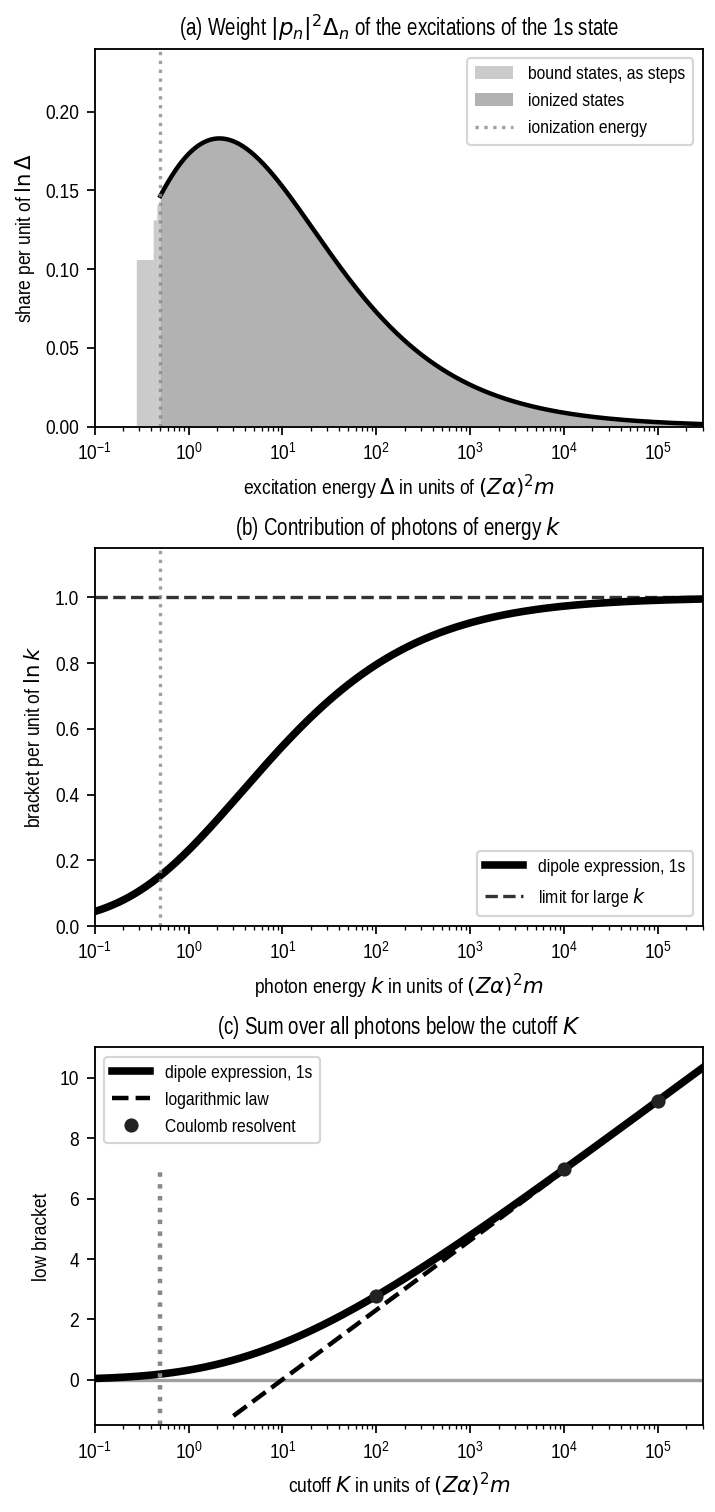

**Claim:** "A 1s electron is bound by its ionization energy, so that energy also sets the scale of its Lamb shift, the small shift caused by virtual photons."

**What limits it:** the dashed line in panel (c). The solid curve adds up the effect of all photons with energy below $K$, calculated for a non-relativistic electron around a point nucleus. Far to the right it becomes straight, following

$$\ln K-\overline{\ln\Delta}=\ln\frac{K}{\Delta_*}.$$

Here $\overline{\ln\Delta}$ is the average over the atom's excitation energies $\Delta$, weighted as in panel (a), and $\Delta_*$ is the hidden energy scale with $\ln\Delta_*=\overline{\ln\Delta}$. The logarithm is zero at $K=\Delta_*$, so follow the dashed line down to the grey zero line and read $K$ there.

Divide your reading by the ionization energy, 0.5 on this axis (dotted line). The ratio is about 20. For hydrogen that means roughly $20\times13.6\ \text{eV}\approx270\ \text{eV}$.

Panel (a) shows where so large a scale comes from. On its logarithmic axis, $\Delta_*$ is the balance point of the shaded area. It lies to the right of the peak, pulled there by the long tail of ionized states. The electron's response to virtual photons is dominated by states in which it is no longer bound.